\section*{Log-mean design thickness for a radially graded virtual anode}

\subsection*{1. Model and conventions}

A metal film of thickness $h(r,t)$ and constant conductivity $\sigma$ covers a disc of radius $R$ and is contacted around its edge. Current density $j>0$ runs from the electrolyte into the film, then radially outward. Premises:
\begin{itemize}
\item The anode is an equipotential. Between anode and film, current runs normal to the wafer through a local series resistance $\rho(r)$ (unit $\Omega\,\mathrm{m}^2$), which includes the linearised interface and is constant in time.
\item The seed is uniform, $h=h_0$, and growth obeys $\partial h/\partial t\propto j$ with one constant for the whole wafer.
\end{itemize}
Let $u=j\rho$ be the voltage across the series resistance, constant offsets removed. The film potential falls outward, so $u$ rises outward, and the sheet current is $\sigma h\,\partial u/\partial r$. Continuity gives
\begin{equation}
\frac1r\frac{\partial}{\partial r}\left(r\,\sigma h\,\frac{\partial u}{\partial r}\right)=j=\frac{u}{\rho(r)} .
\end{equation}
For uniform $j$ and uniform $h=h_*$, integration gives $u(r)-u(0)=jr^2/(4\sigma h_*)$. Division by $j$ yields the grading
\begin{equation}
\rho(r)=\rho(0)+\frac{r^2}{4\sigma h_*}.
\end{equation}
It is matched to one thickness, $h_*$. The film grows from $h_0$ to $h_f$, so $h_*$ has to be chosen.

\subsection*{2. Dimensional analysis}

$\sigma\rho(0)$ is a length. Define
\begin{equation}
\ell=\frac{R^2}{4\sigma\rho(0)},\qquad y=\frac{r^2}{R^2},\qquad U=\frac{u(r)}{u(0)} ,
\end{equation}
and use the centre thickness $a$ as clock. Then
\begin{equation}
\frac{\partial}{\partial y}\left(y\,h\,\frac{\partial U}{\partial y}\right)=\frac{\ell\,U}{1+\ell y/h_*},\qquad
\frac{\partial h}{\partial a}=\frac{j(r)}{j(0)}=\frac{U}{1+\ell y/h_*}.
\end{equation}
The current level and its waveform have dropped out. $R$, $\sigma$ and $\rho(0)$ enter through $\ell$ and $y$. The condition ``edge equals centre at $a=h_f$'' therefore reads
\begin{equation}
\frac{h_*}{h_0}=F\left(q,\frac{\ell}{h_0}\right),\qquad q=\frac{h_f}{h_0}.
\end{equation}

\subsection*{3. Weak terminal effect: $\ell\ll h_0$}

\textbf{First order.} With $h=a$ on the left, $U=1+\ell y/a$, so
\begin{equation}
\frac{\partial h}{\partial a}=1+\ell y\left(\frac1a-\frac1{h_*}\right),\qquad
h=a+\ell y\,g(a),\qquad g(a)=\ln\frac{a}{h_0}-\frac{a-h_0}{h_*}.
\end{equation}
The edge-minus-centre difference is $\Delta=\ell g(h_f)$. It vanishes for
\begin{equation}
h_*=m\equiv\frac{h_f-h_0}{\ln(h_f/h_0)} .
\end{equation}
At this order $m$ is free of $R$, $\sigma$ and $\rho(0)$, and the cancellation holds at every radius.

\textbf{Transient.} $g'(a)=0$ at $a=m$. There the edge lead peaks at
\begin{equation}
\Delta_{\max}=\ell\left(\ln\frac{m}{h_0}-1+\frac{h_0}{m}\right).
\end{equation}

\textbf{Second order.} Insert $h=a+\ell y g$ and integrate twice in $y$:
\begin{equation}
U=1+\frac{\ell y}{a}+\frac{\ell^2y^2}{2}\left[\frac1{2a}\left(\frac1a-\frac1{h_*}\right)-\frac{g}{a^2}\right].
\end{equation}
Division by $1+\ell y/h_*$ gives the second-order term of $\partial h/\partial a$ as $\ell^2y^2k(a)$, with
\begin{equation}
k(a)=\left(\frac1a-\frac1{h_*}\right)\left(\frac1{4a}-\frac1{h_*}\right)-\frac{g}{2a^2}.
\end{equation}
Integrate over growth at $h_*=m$. Partial integration of the $g$ term, with $g(h_0)=g(h_f)=0$, leaves
\begin{equation}
S=\int_{h_0}^{h_f}k\,da=-\frac14\left(\frac1{h_0}-\frac1{h_f}-\frac{\ln q}{m}\right).
\end{equation}
A shift $h_*=m+\delta$ changes $g(h_f)$ by $(h_f-h_0)\delta/m^2$. Setting $\ell(h_f-h_0)\delta/m^2+\ell^2S=0$ gives
\begin{equation}
h_*=m+\frac{\ell}{4}\left(\frac{m^2}{h_0h_f}-1\right)+O(\ell^2).
\end{equation}
The first-order term scales as $y$, the second as $y^2$. With edge and centre equal, a bump remains:
\begin{equation}
h-h_f=\ell^2|S|\,y(1-y),
\end{equation}
with maximum $\ell^2|S|/4$ at $r=R/\sqrt2$.

\subsection*{4. Thickness ratio: small and large $q$}

Let $s=\ln q$.

\textbf{Short growth, $s\ll1$.} Since $(h_f-h_0)/(h_f+h_0)=\tanh(s/2)$,
\begin{equation}
m=\frac{h_0+h_f}{2}\,\frac{\tanh(s/2)}{s/2}=\frac{h_0+h_f}{2}\left(1-\frac{s^2}{12}+\dots\right).
\end{equation}
Also $m^2/(h_0h_f)=[\sinh(s/2)/(s/2)]^2=1+s^2/12+\dots$, so the shift of section 3 tends to $\ell s^2/48$. The transient lead tends to $\ell s^2/8$.

\textbf{Long growth, $q\gg1$.}
\begin{equation}
m=\frac{h_f}{\ln q}\left(1-\frac1q\right).
\end{equation}
The shift relative to $m$ tends to $\ell/(4h_0\ln q)$.

\textbf{Crossover.} The leading forms $(h_0+h_f)/2$ and $h_f/\ln q$ are equal when $(1+1/q)\ln q=2$. For $q>1$ the left side has derivative $(q+1-\ln q)/q^2>0$, so there is one root, $q_c=5.41$.

The plot below shows the first-order design thickness $m/h_0$ against $q$, together with its two leading forms; no property of the film or the anode enters. The log mean leaves the short-growth form as $q$ rises and approaches the long-growth form from below. At $q_c$, where the two forms cross, both lie 23 % above $m$.

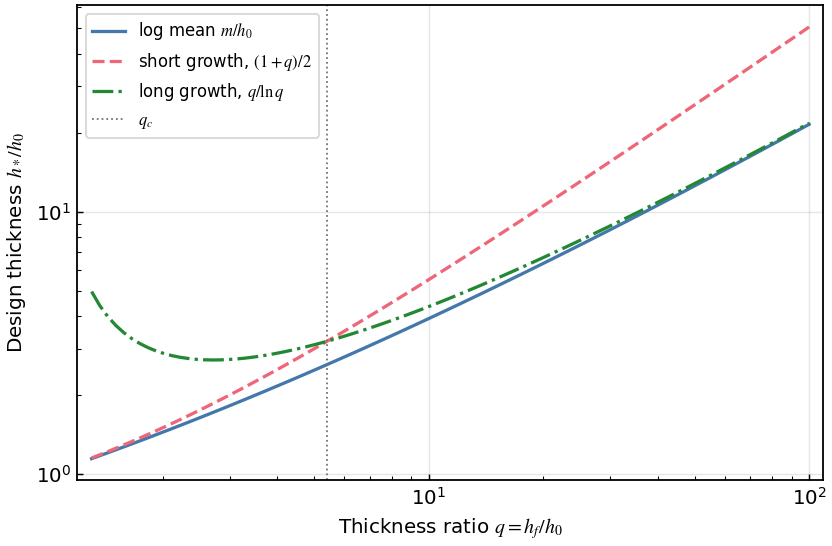

\subsection*{5. Strong terminal effect: $\ell\gg h_*$}

Take the first instant, when $h=h_0$ everywhere. With $z=\ell y/h_*$ and $p=\sqrt{h_*/h_0}$,
\begin{equation}
\frac{d}{dz}\left(z\frac{dU}{dz}\right)=\frac{p^2U}{1+z},\qquad U={}_2F_1(p,-p;1;-z).
\end{equation}
For $z\gg1$ at fixed $p>1$, try $U=Az^p(1+b/z)$. The order $z^{p-2}$ requires $b(p-1)^2=p^2(b-1)$, so $b=p^2/(2p-1)$. Gauss's connection formula supplies $A$. At the edge, $z=\ell/h_*$ and
\begin{equation}
\frac{j(R)}{j(0)}=\frac{U}{1+z}=\frac{\Gamma(2p)}{\Gamma(p)\Gamma(p+1)}\,z^{p-1}\left[1+\frac{(p-1)^2}{(2p-1)z}+\dots\right].
\end{equation}
The imbalance is now a power law in $R^2/(\sigma\rho(0))$. In the weak regime the same ratio is
\begin{equation}
\frac{j(R)}{j(0)}=1+\ell\left(\frac1{h_0}-\frac1{h_*}\right)\left(1+\frac{\ell}{4h_0}-\frac{\ell}{h_*}\right)+O(\ell^3).
\end{equation}

\textbf{Crossovers.} The weak expansion is ordered by $\ell/h_0$, the strong one by $h_*/\ell$. The marks are $\ell=h_0$ and $\ell=h_*$, that is
\begin{equation}
\rho(0)=\frac{R^2}{4\sigma h_0}\qquad\text{and}\qquad\rho(0)=\frac{R^2}{4\sigma h_*}.
\end{equation}
At fixed $\rho(0)$ the first mark lies at $R=2\sqrt{\sigma\rho(0)h_0}$.

\subsection*{6. Numbers: 300 mm wafer, cobalt from 10 nm to 150 nm}

The thicknesses alone give $q=15$, above $q_c$, and
\begin{equation}
m=51.7\ \mathrm{nm}.
\end{equation}
The other numbers belong to a model film with assumed resistivity $1/\sigma=200$ n$\Omega\,$m and assumed $\rho(0)=1$ $\Omega\,\mathrm{m}^2$. Then $\ell=1.12$ nm and $\ell/h_0=0.113$.

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\ \hline
Grading $\rho(R)-\rho(0)$ at $h_*=m$ & 0.0218 $\Omega\,\mathrm{m}^2$\\
$\Delta$ without grading, first order & 3.05 nm\\
$\Delta$ for $h_*=(h_0+h_f)/2$, first order & 1.08 nm\\
Peak transient lead $\Delta_{\max}$ for $h_*=m$ & 0.941 nm\\
Second-order shift of $h_*$ & 0.220 nm\\
Corrected $h_*$ & 51.9 nm\\
Residual bump at $r=R/\sqrt2$ & 0.0032 nm\\
Initial $j(R)/j(0)$ for $h_*=m$ & 1.091\\
$\rho(0)$ at $\ell=h_0$ & 0.113 $\Omega\,\mathrm{m}^2$\\
$\rho(0)$ at $\ell=m$ & 0.0218 $\Omega\,\mathrm{m}^2$\\
$R$ at $\ell=h_0$ & 447 mm\\
\end{tabular}
\end{center}

\textbf{Strong case.} Keep the film and $h_*=m$, but assume $\rho(0)=0.001$ $\Omega\,\mathrm{m}^2$. Then $\ell/m=21.8$, and the initial edge-to-centre current ratio is 214. The grading is still matched at $h=m$, but the first-order cancellation over the whole growth no longer applies, because its premise $\ell\ll h_0$ is gone.